# Closed-system correction to distribution functions and block fluctuations

In a box with fixed particle numbers, a particle that enters one region leaves the rest of the box. The counts in distant regions are therefore correlated even where no interaction connects them. This correlation shifts the large-distance value of the pair distribution functions, and it changes the number fluctuations in any finite fraction of the box.

## Definitions and statement

A classical fluid of $s$ species at temperature $T$ fills a periodic cube of edge $L_0$ and volume $V_0=L_0^3$. We write $\beta=1/k_BT$ and measure separations to the nearest periodic image. The superscript c marks the closed (canonical) box with $N_i$ particles of species $i$. The superscript o marks the open (grand canonical) box, whose chemical potentials $\mu_i$ give the same mean densities $\rho_i=N_i/V_0$. Both boxes are homogeneous.

In either ensemble the pair distribution functions $g_{ij}$ are defined by the covariance of the microscopic densities $\hat\rho_i(\mathbf r)$, which are sums of delta functions at the particle positions:

$$C_{ij}(\mathbf r)=\langle\hat\rho_i(\mathbf r)\hat\rho_j(\mathbf 0)\rangle-\rho_i\rho_j=\rho_i\delta_{ij}\,\delta(\mathbf r)+\rho_i\rho_j\,[g_{ij}(\mathbf r)-1].\tag{1}$$

The open box is taken to be in a single phase, with the equation of state and the pair correlations of the infinite isotropic fluid. The functions $h_{ij}(r)=g^{\rm o}_{ij}(r)-1$ are taken to be bounded, smooth in the densities, and zero beyond a range $\xi<L_0/2$, for all states near the one considered.

The Kirkwood–Buff integrals are $G^\infty_{ij}=\int h_{ij}\,d^3r$. Integrating (1) over the open box, and using the fact that derivatives of the logarithm of the grand partition function with respect to $\beta\mu_i$ generate the cumulants of the particle numbers, gives

$$B_{ij}\equiv\frac{\mathrm{Cov}^{\rm o}(N_i,N_j)}{V_0}=k_BT\,\frac{\partial\rho_i}{\partial\mu_j}=\rho_i\rho_jD_{ij},\qquad D_{ij}\equiv\frac{\delta_{ij}}{\rho_i}+G^\infty_{ij}.\tag{2}$$

For one component the Gibbs–Duhem relation at constant $T$ is $dp=\rho\,d\mu$. The isothermal compressibility is then $\kappa_T=\rho^{-1}\partial\rho/\partial p=\rho^{-2}\partial\rho/\partial\mu$, so that $D=k_BT\kappa_T$.

A *block* is a cube of edge $L=\lambda L_0$ and volume $V=\lambda^3V_0$, with its edges parallel to those of the box. Its faces are mathematical surfaces that exert no force. If $n_i$ is the number of particles of species $i$ in the block, the block integral of the closed box is defined by

$$G_{ij}(\lambda)\equiv V\,\frac{\mathrm{Cov}^{\rm c}(n_i,n_j)}{\langle n_i\rangle\langle n_j\rangle}-\frac{\delta_{ij}}{\rho_i}=\frac1V\int_V\!\int_V[g^{\rm c}_{ij}(\mathbf r-\mathbf r')-1]\,d^3r\,d^3r'.\tag{3}$$

The second form follows from (1) and $\langle n_i\rangle=\rho_iV$.

Two results will be derived. Order symbols refer to $V_0\to\infty$ at fixed temperature, densities and $\lambda$. First, beyond the range of the open-system correlations, $g^{\rm c}_{ij}$ has the plateau

$$g^{\rm c}_{ij}=1-\frac1{V_0}\left(\frac{\delta_{ij}}{\rho_i}+G^\infty_{ij}\right)+O(V_0^{-2}),\qquad r>\xi.\tag{4}$$

For one component this is $1-\rho k_BT\kappa_T/N$. Second, for $\xi\le L\le L_0-\xi$,

$$G_{ij}(\lambda)=G^\infty_{ij}\,(1-\lambda^3)-\lambda^3\,\frac{\delta_{ij}}{\rho_i}+\frac{\alpha_{ij}}{\lambda V_0^{1/3}}+O(L^{-2}),\tag{5}$$

where $\alpha_{ij}$ is fixed by $h_{ij}$ and is independent of $\lambda$ and $V_0$.

## First derivation: removing the number fluctuations from the open ensemble

### The open box as a mixture of closed boxes

The pair density $P_{ij}(\mathbf r)=\rho_i\rho_jg_{ij}(\mathbf r)$ is the mean of a quantity that counts pairs of distinct particles. Its open-box value is therefore a weighted average of closed-box values,

$$P^{\rm o}_{ij}(\mathbf r;\boldsymbol\rho)=\sum_{\mathbf N'}W(\mathbf N')\,P^{\rm c}_{ij}(\mathbf r;\mathbf N'/V_0).\tag{6}$$

Here $W(\mathbf N')$ is the probability that the open box holds the particle numbers $\mathbf N'=(N'_1,\dots,N'_s)$. We assume that $P^{\rm c}_{ij}$ extends to a smooth function of the densities, with derivatives up to the fourth bounded uniformly in $\mathbf r$ and $V_0$ near $\boldsymbol\rho$. We also assume that densities outside this neighbourhood contribute at most $O(V_0^{-2})$ to the sum.

The logarithm of the grand partition function is $\ln\Xi=\beta pV_0$, so every cumulant of $\mathbf N'$ is proportional to $V_0$. The cumulant of order $m$ of the densities $\mathbf N'/V_0$ is then proportional to $V_0^{1-m}$. The deviations $N'_k/V_0-\rho_k$ have zero mean and covariance $B_{kl}/V_0$. Their third and fourth moments are of order $V_0^{-2}$. A Taylor expansion of the summand in (6) about $\boldsymbol\rho$ gives

$$P^{\rm o}_{ij}=P^{\rm c}_{ij}+\frac1{2V_0}\sum_{k,l}B_{kl}\,\frac{\partial^2P^{\rm c}_{ij}}{\partial\rho_k\,\partial\rho_l}+O(V_0^{-2}).$$

The two pair densities thus differ at order $1/V_0$, and we take the same to hold for their second derivatives. Replacing $P^{\rm c}_{ij}$ by $P^{\rm o}_{ij}$ in the correction term then costs $O(V_0^{-2})$, and the relation can be inverted:

$$P^{\rm c}_{ij}=P^{\rm o}_{ij}-\frac1{2V_0}\sum_{k,l}B_{kl}\,\frac{\partial^2P^{\rm o}_{ij}}{\partial\rho_k\,\partial\rho_l}+O(V_0^{-2}).\tag{7}$$

### The plateau

Insert $P^{\rm o}_{ij}=\rho_i\rho_j+\rho_i\rho_jh_{ij}$. The second derivative of the first term is $\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk}$. Its contraction with the symmetric matrix $B$ is $2B_{ij}$, which cancels the factor $1/2$ in (7). Dividing by $\rho_i\rho_j$ and using (2), we obtain

$$g^{\rm c}_{ij}(\mathbf r)=1+h_{ij}(r)-\frac{D_{ij}}{V_0}+\frac{u_{ij}(r)}{V_0}+O(V_0^{-2}),\tag{8}$$

where

$$u_{ij}(r)=-\frac1{2\rho_i\rho_j}\sum_{k,l}B_{kl}\,\frac{\partial^2[\rho_i\rho_jh_{ij}(r)]}{\partial\rho_k\,\partial\rho_l}.$$

Since $h_{ij}$ vanishes for $r>\xi$ at all nearby densities, so does $u_{ij}$. The constant $-D_{ij}/V_0$ is what remains at large separation, and this proves (4).

The normalization of the closed box provides a check. At $\lambda=1$ the counts do not fluctuate, and (3) requires

$$\int_{V_0}[g^{\rm c}_{ij}(\mathbf r)-1]\,d^3r=-\frac{\delta_{ij}}{\rho_i}.\tag{9}$$

The integral of (8) is $G^\infty_{ij}-D_{ij}+O(1/V_0)$, which agrees with (9). Although the plateau is shifted by an amount of order $1/V_0$, the shift extends over the volume $V_0$ and makes a finite contribution to the integral.

### Integration over the block

Now insert (8) into the double integral in (3). The constant contributes $-VD_{ij}/V_0=-\lambda^3D_{ij}$. The term $u_{ij}/V_0$ has finite range and contributes $O(1/V_0)$. The remainder contributes $O(V/V_0^2)$, which is also $O(1/V_0)$.

For the term $h_{ij}$ we use the condition $L\le L_0-\xi$. It ensures that no two points of the block come closer than $\xi$ through the periodic boundary, so that ordinary separations can be used. For a separation $\mathbf r=(x,y,z)$ with components no larger than $L$, the first point of the pair can lie anywhere in a volume $(L-|x|)(L-|y|)(L-|z|)$. Because $\xi\le L$, this covers every separation at which $h_{ij}$ is nonzero, and

$$\frac1V\int_V\!\int_Vh_{ij}\,d^3r\,d^3r'=\int h_{ij}(r)\left(1-\frac{|x|}L\right)\left(1-\frac{|y|}L\right)\left(1-\frac{|z|}L\right)d^3r.$$

The function $h_{ij}$ is isotropic, so the weight can be averaged over directions. Integration over one octant of the sphere gives

$$\overline{|x|}=\frac r2,\qquad\overline{|xy|}=\frac{2r^2}{3\pi},\qquad\overline{|xyz|}=\frac{r^3}{4\pi}.$$

The product contains three terms of the first kind, three of the second and one of the third. With the moments $M^{(m)}_{ij}=\int r^mh_{ij}(r)\,d^3r$, of which the zeroth is $G^\infty_{ij}$, the block integral becomes

$$G_{ij}(\lambda)=G^\infty_{ij}-\lambda^3D_{ij}-\frac{3M^{(1)}_{ij}}{2L}+\frac{2M^{(2)}_{ij}}{\pi L^2}-\frac{M^{(3)}_{ij}}{4\pi L^3}+O(V_0^{-1}).\tag{10}$$

Substituting $D_{ij}$ from (2) and $L=\lambda V_0^{1/3}$ gives (5), with

$$\alpha_{ij}=-\frac32M^{(1)}_{ij}=-6\pi\int_0^\infty r^3h_{ij}(r)\,dr.\tag{11}$$

The term $\alpha_{ij}/L$ is proportional to the surface-to-volume ratio $6/L$ of the block. It removes the correlated pairs that have one member outside the block.

## Second derivation: density-functional response at fixed particle numbers

### A variational principle for the closed box

Apply weak external potentials $\phi_i(\mathbf r)$ to the closed box, and let $A[\phi]=-k_BT\ln Z[\phi]$ be its Helmholtz free energy. The potentials add $\sum_i\int\phi_i\hat\rho_i\,d^3r$ to the energy. One functional derivative of $A$ therefore gives the density profile, and a second gives its covariance:

$$\frac{\delta A}{\delta\phi_i(\mathbf r)}=\rho_i(\mathbf r),\qquad\left.\frac{\delta\rho_i(\mathbf r)}{\delta\phi_j(\mathbf r')}\right|_{\phi=0}=-\beta\,C^{\rm c}_{ij}(\mathbf r-\mathbf r').\tag{12}$$

The correlations of the closed box can thus be found from its linear response.

An open box in the same potentials holds the numbers $\mathbf N$ with probability $W(\mathbf N)=Z\,e^{\beta\boldsymbol\mu\cdot\mathbf N}/\Xi$. With the grand potential $\Omega=-k_BT\ln\Xi$, this reads $A=\Omega+\boldsymbol\mu\cdot\mathbf N-k_BT\ln W(\mathbf N)$. For each $\phi$, choose $\boldsymbol\mu$ so that the mean numbers of the open box equal $\mathbf N$.

By the variational theorem of classical density functional theory, $\Omega$ is the minimum of $\mathcal F[\rho]+\sum_i\int(\phi_i-\mu_i)\rho_i\,d^3r$, where $\mathcal F$ is the intrinsic free-energy functional. With our choice of $\boldsymbol\mu$, the minimizing profiles contain the prescribed numbers. Restricting the search to such profiles leaves the minimum unchanged, so

$$A[\phi]=\min_{\int\rho_i\,d^3r=N_i}\left\{\mathcal F[\rho]+\sum_i\int\phi_i\rho_i\,d^3r\right\}-k_BT\ln W(\mathbf N).\tag{13}$$

To estimate the last term, we assume that $B$ is positive definite and that $W$ obeys the local central limit theorem. At its mean it then has the value $W=[\det(2\pi\Sigma)]^{-1/2}$, where $\Sigma$ is the covariance matrix of the open-box numbers in the potentials. The relative correction is taken to be of order $1/V_0$ and to depend on $\phi$ in the same way as $\Sigma/V_0$.

At $\phi=0$ we have $\Sigma=V_0B$. The first functional derivative of $\Sigma$ is a second $\mu$-derivative of a density, and is of order one. The second functional derivative is a second $\mu$-derivative of $C^{\rm o}_{ij}(\mathbf r-\mathbf r')$, and vanishes for separations beyond $\xi$. The readjustment of $\boldsymbol\mu$ has the same structure, since it is given by first $\mu$-derivatives of these quantities multiplied by $\Sigma^{-1}$.

The second functional derivative of $\ln\det\Sigma$ consequently has two parts. One is of order $1/V_0$ and confined to separations up to $\xi$. The other consists of products of first derivatives and is of order $V_0^{-2}$. Neither changes the plateau at order $1/V_0$, and each changes (3) by $O(1/V_0)$. For the purposes of (4) and (5), the response can be computed from the constrained minimum in (13).

### Linear response

The minimum satisfies

$$\frac{\delta\mathcal F}{\delta\rho_i(\mathbf r)}+\phi_i(\mathbf r)=\mu_i,$$

in which the $\mu_i$ now act as Lagrange multipliers. Define Fourier coefficients by $\tilde a(\mathbf k)=\int_{V_0}a(\mathbf r)\,e^{-i\mathbf k\cdot\mathbf r}d^3r$, where the components of $\mathbf k$ are integer multiples of $2\pi/L_0$. The Hessian of $\beta\mathcal F$ in the uniform fluid has the coefficients $\delta_{ij}/\rho_i-\tilde c_{ij}(k)$, which defines the direct correlation functions $c_{ij}$. By the Ornstein–Zernike relation, the inverse of this matrix is

$$S_{ij}(k)=\rho_i\delta_{ij}+\rho_i\rho_j\tilde h_{ij}(k),\qquad S_{ij}(0)=B_{ij}.$$

Linearizing the minimum condition and multiplying by $S$ gives

$$\delta\tilde\rho_i(\mathbf k)=\beta\sum_jS_{ij}(k)\left[V_0\,\delta\mu_j\,\delta_{\mathbf k,\mathbf 0}-\tilde\phi_j(\mathbf k)\right].$$

The constraints require $\delta\tilde\rho_i(\mathbf 0)=0$. Since $B$ is invertible, this fixes $\delta\mu_j=\tilde\phi_j(\mathbf 0)/V_0$: the multipliers cancel the spatial average of the potentials. Every mode with $\mathbf k\ne\mathbf 0$ responds as in the open box, and the uniform mode does not respond. Comparison with (12) gives, apart from the terms set aside above,

$$C^{\rm c}_{ij}(\mathbf r)=\frac1{V_0}\sum_{\mathbf k\ne\mathbf 0}S_{ij}(k)\,e^{i\mathbf k\cdot\mathbf r}=\rho_i\delta_{ij}\,\delta(\mathbf r)+\rho_i\rho_jh_{ij}(r)-\frac{B_{ij}}{V_0}.\tag{14}$$

The second form follows by adding and subtracting the term $\mathbf k=\mathbf 0$. For $r>\xi$, equations (1) and (14) give $g^{\rm c}_{ij}=1-B_{ij}/(\rho_i\rho_jV_0)$, which is (4). In this derivation the shift of the plateau is the missing uniform mode.

### The block as a filter on the modes

Let $\theta(\mathbf r)$ equal one inside the block and zero outside. Its Fourier coefficient factorizes along the three axes, and

$$\frac{|\tilde\theta(\mathbf k)|^2}V=K(k_x)K(k_y)K(k_z),\qquad K(q)=\frac{2(1-\cos qL)}{Lq^2},\qquad K(0)=L.$$

From (14), the covariance of the counts is $V_0^{-1}\sum_{\mathbf k\ne\mathbf 0}S_{ij}(k)|\tilde\theta(\mathbf k)|^2$. We again add and subtract the uniform mode, whose contribution is $B_{ij}V^2/V_0$. Parseval's theorem gives $V_0^{-1}\sum_{\mathbf k}|\tilde\theta|^2=V$, so the part $\rho_i\delta_{ij}$ of $S_{ij}$ cancels the term $-\delta_{ij}/\rho_i$ in (3). What remains is

$$G_{ij}(\lambda)=\frac1{V_0}\sum_{\mathbf k}\tilde h_{ij}(k)\,K(k_x)K(k_y)K(k_z)-\lambda^3D_{ij}+O(V_0^{-1}).\tag{15}$$

By the Poisson summation formula, the sum equals the integral $\int d^3k/(2\pi)^3$ of the summand plus image terms. These are the values of its inverse transform at the nonzero lattice vectors of the periodic box. That inverse transform is a convolution of $h_{ij}$ with the block and its reflection, and it vanishes once any Cartesian component reaches $L+\xi$. For $L\le L_0-\xi$ the image terms are therefore zero.

Consider one axis first. The kernel is normalized, $\int K(q)\,dq/2\pi=1$. For an even, smooth function $\psi$ that is bounded together with its derivatives,

$$\int_{-\infty}^\infty\frac{dq}{2\pi}\,K(q)\,\psi(q)=\psi(0)+\frac1{\pi L}\int_{-\infty}^\infty(1-\cos qL)\,\frac{\psi(q)-\psi(0)}{q^2}\,dq.$$

The quotient in the last integrand is smooth at $q=0$ and has an integrable derivative. One integration by parts shows that its integral with $\cos qL$ is $O(1/L)$, and hence

$$\int_{-\infty}^\infty\frac{dq}{2\pi}\,K(q)\,\psi(q)=\psi(0)+\frac2{\pi L}\int_0^\infty\frac{\psi(q)-\psi(0)}{q^2}\,dq+O(L^{-2}).\tag{16}$$

Because $h_{ij}$ is bounded and has finite range, $\tilde h_{ij}$ meets these conditions along each axis. Apply (16) to the three axes in turn. The leading term is $\tilde h_{ij}(0)=G^\infty_{ij}$. By isotropy the three terms of order $1/L$ are equal, and the terms that involve two or more axes are $O(L^{-2})$. Equation (15) then becomes (5), with

$$\alpha_{ij}=\frac6\pi\int_0^\infty\frac{\tilde h_{ij}(k)-\tilde h_{ij}(0)}{k^2}\,dk.\tag{17}$$

### Agreement of the surface coefficients

For an isotropic function, $\tilde h_{ij}(k)=\int h_{ij}(r)\,(\sin kr/kr)\,d^3r$. Insert this into (17) and exchange the integrations, using

$$\int_0^\infty\left(\frac{\sin kr}{kr}-1\right)\frac{dk}{k^2}=-\frac{\pi r}4.$$

The result is $\alpha_{ij}=-\tfrac32\int r\,h_{ij}\,d^3r$, which is (11). The two derivations agree term by term in (5).

## The ideal gas and the first effect of interactions

For one component, (3) and (5) give the relative variance of the block count:

$$\frac{\mathrm{Var}(n)}{\langle n\rangle}=1+\rho G(\lambda)=\rho k_BT\kappa_T\,(1-\lambda^3)+\frac{\rho\alpha}{\lambda V_0^{1/3}}+O(L^{-2}).\tag{18}$$

In an ideal gas of $N$ particles, each particle lies in the block independently with probability $\lambda^3$. The count is binomial:

$$\Pr(n)=\binom Nn\lambda^{3n}(1-\lambda^3)^{N-n},\qquad\langle n\rangle=N\lambda^3,\qquad\mathrm{Var}(n)=N\lambda^3(1-\lambda^3).$$

Definition (3) then gives $G(\lambda)=-\lambda^3/\rho$. The $N(N-1)$ ordered pairs are spread uniformly, so $P^{\rm c}=N(N-1)/V_0^2$ and $g^{\rm c}=1-1/N$ at every separation. Since $h=0$, the ideal gas has $G^\infty=0$, $\alpha=0$ and $\rho k_BT\kappa_T=1$. Equations (4), (5) and (18) reproduce the binomial results with no remainder.

For $N$ = 1000 and $\lambda$ = 0.5, the plateau lies at 0.999. The block holds on average 125 particles with a variance of 109.4. The same block in an open box has a Poisson count, whose variance equals its mean.

To test the terms that vanish in the ideal gas, take a model of penetrable spheres. Each pair has the Boltzmann factor $1+f(r)$, with $f=-\epsilon$ for $r<\sigma$ and $f=0$ beyond. We work to first order in $\epsilon$, where the weight of a configuration is $1+\sum_{a<b}f(r_{ab})$. On integrating over all particles but two, every term except the one that joins those two becomes a constant. Normalizing to $N(N-1)$ pairs gives

$$g^{\rm c}(r)=\left(1-\frac1N\right)\left[1+f(r)-\frac{\tilde f(0)}{V_0}\right],\qquad\tilde f(0)=-\frac{4\pi}3\epsilon\sigma^3.$$

The limit of infinite volume identifies $h=f$, $\xi=\sigma$ and $G^\infty=\tilde f(0)$. The terms of order $1/V_0$ are $-[1/\rho+G^\infty+f(r)/\rho]/V_0$. They agree with (8), including the short-range part, which is $u=-f/\rho$ to this order. Equation (11) gives $\alpha=\tfrac32\pi\epsilon\sigma^4=-\tfrac98\sigma G^\infty$.

Integrating this $g^{\rm c}$ over the block, for $\sigma\le L\le L_0-\sigma$, gives

$$Y\equiv\frac{G(\lambda)+\lambda^3/\rho}{G^\infty}=\left(1-\frac1N\right)\left[1-\lambda^3-\frac{9\sigma}{8L}+\frac{6\sigma^2}{5\pi L^2}-\frac{\sigma^3}{8\pi L^3}\right].\tag{19}$$

Equation (5) predicts $Y=1-\lambda^3-9\sigma/8L$. The table compares the two for $N$ = 1000 and an assumed model ratio $L_0/\sigma$ = 20. The second column is the prediction without the surface term, and it is also the relative variance of the ideal gas.

| $\lambda$ | $1-\lambda^3$ | $Y$ from (5) | $Y$ from (19) |
|---|---|---|---|
| 0.2 | 0.992 | 0.711 | 0.733 |
| 0.4 | 0.936 | 0.795 | 0.800 |
| 0.6 | 0.784 | 0.690 | 0.692 |
| 0.8 | 0.488 | 0.418 | 0.419 |

In the smallest of these blocks the surface term exceeds the closed-box term $\lambda^3$, and in the largest the order is reversed. Both lower $Y$ in this model, so no block in the table attains the infinite-system value $Y=1$.

A maximum of only about 0.80 separates the small blocks, where the surface term lowers $Y$, from the large ones, where the closed-box term does. The figure shows this for (5) and (19) over the whole range $\sigma\le L\le L_0-\sigma$, with $N$ = 1000 and $L_0/\sigma$ = 20, beside the curve $1-\lambda^3$, which has no maximum in this range. Equation (5) follows (19) closely except in the smallest blocks, where $L$ approaches $\sigma$ and the term of order $L^{-2}$ matters.

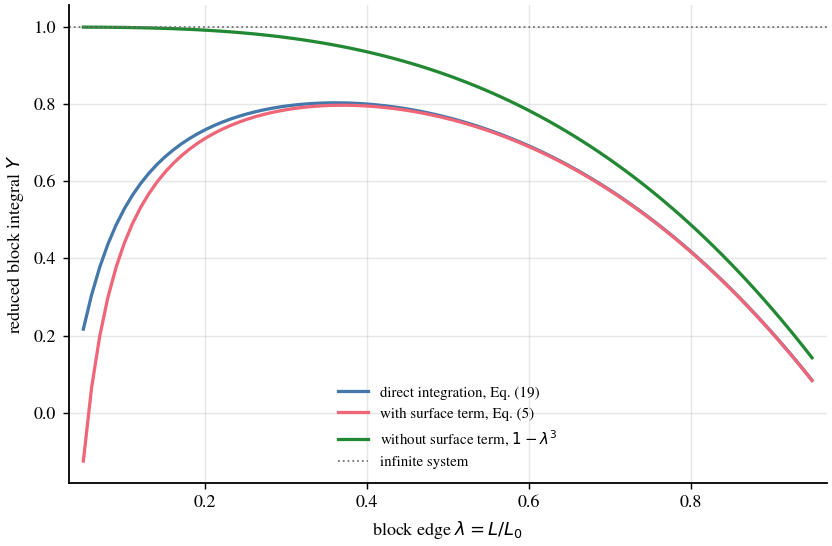

## What each route assumes

**Premises common to both.** The fluid is classical, in equilibrium, and in one homogeneous, isotropic phase. The box is periodic, which makes the correlations depend on differences of position and leaves the faces of the block as the source of the surface term. The open-system correlations are those of the infinite fluid, vary smoothly with the state, and vanish beyond $\xi$. The matrix $B$ is therefore finite, and a state with divergent compressibility lies outside the premises.

The coefficients in (11) and (17) are those of a cubic block, and the stated range of (5) is $\xi\le L\le L_0-\xi$. The upper limit cannot be dropped when $\alpha_{ij}\ne0$. At $\lambda=1$, equation (9) requires $G_{ij}=-\delta_{ij}/\rho_i$, whereas (5) would add $\alpha_{ij}/L_0$. A block that fills the periodic box has no pairs with one member outside it.

**The ensemble route.** This route assumes that the closed-box pair density is a smooth function of the densities, uniformly in separation and box size. It also assumes that the expansion in $1/V_0$ can be differentiated twice, and that the tails of the number distribution do not contribute at order $1/V_0$. From that distribution it takes the covariance and the orders of magnitude of the third and fourth moments. It uses no free-energy functional and does not invert $B$. Because it treats the pair density at every separation, it yields the short-range correction $u_{ij}$ along with the plateau. Its real-space integration also gives the term of order $L^{-2}$ in (10).

**The response route.** This route assumes that the intrinsic free-energy functional is twice differentiable at the uniform state, with a positive definite Hessian, so that the constrained minimum can be linearized and $B$ inverted. It assumes a Gaussian peak for the number distribution, with corrections that remain regular in weak external potentials. It uses the fluctuation–response relation (12) and the Ornstein–Zernike relation, and it does not interpolate closed-box averages between integer particle numbers. Setting aside the last term of (13) loses the short-range correction of order $1/V_0$. The route gives the surface coefficient directly in terms of the structure factors, and it identifies both the plateau shift in (4) and the term $-\lambda^3D_{ij}$ in (5) with the removal of the mode $\mathbf k=\mathbf 0$.